# Gauge freedom on a flux ring and in a Bloch band

For an electron on a flux-threaded ring, the vector potential depends on gauge, while its loop integral is fixed up to whole flux quanta. A Bloch band has the same structure, with wave number $k$ running around the loop from $0$ to $G=2\pi/a$. The model here is a chain of deep wells, period $a$, with non-overlapping orbitals.

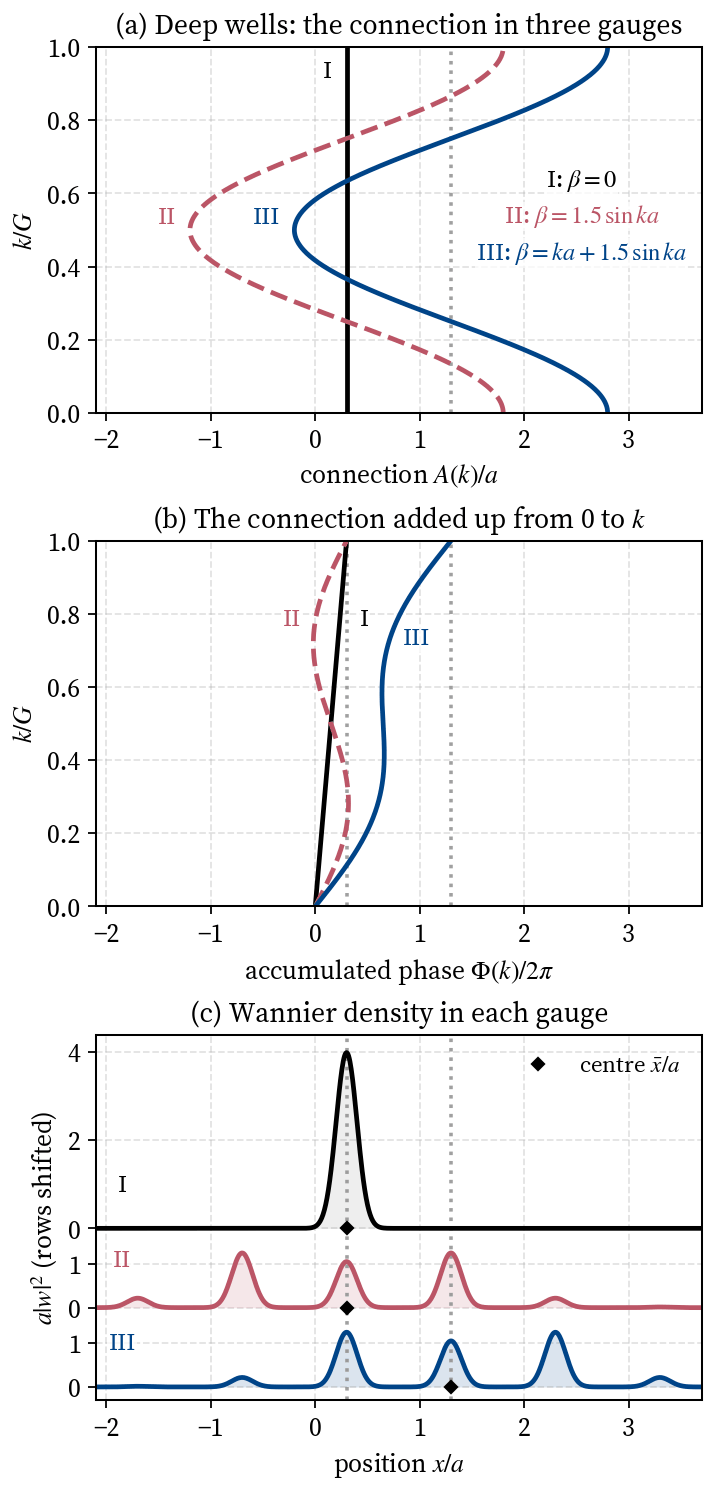

**Local freedom carries over.** Multiplying the Bloch functions by $e^{-i\beta(k)}$ adds $\beta'(k)$ to the connection $A(k)$. In (a), this bends line I into II or III.

**So does the loop integral.** At the top edge of (b), II rejoins I. III ends elsewhere, because its $\beta$ winds once by $2\pi$.

**The meaning changes.** Follow those endpoints down into (c): they land on the diamonds. The loop integral is now a position, the centre of the Wannier function, and the "flux quantum" is one lattice constant.

**The density changes too.** On the ring, a gauge change leaves $|\psi|^2$ alone. A Wannier function superposes all $k$, so relative phases reshape it. The variance of $A$ over the zone adds to its spread: II swings by $\pm1.5a$ in (a), giving $(1.5a)^2/2\approx1.1a^2$, an rms width of about one lattice constant. Look where row II has its tallest peaks.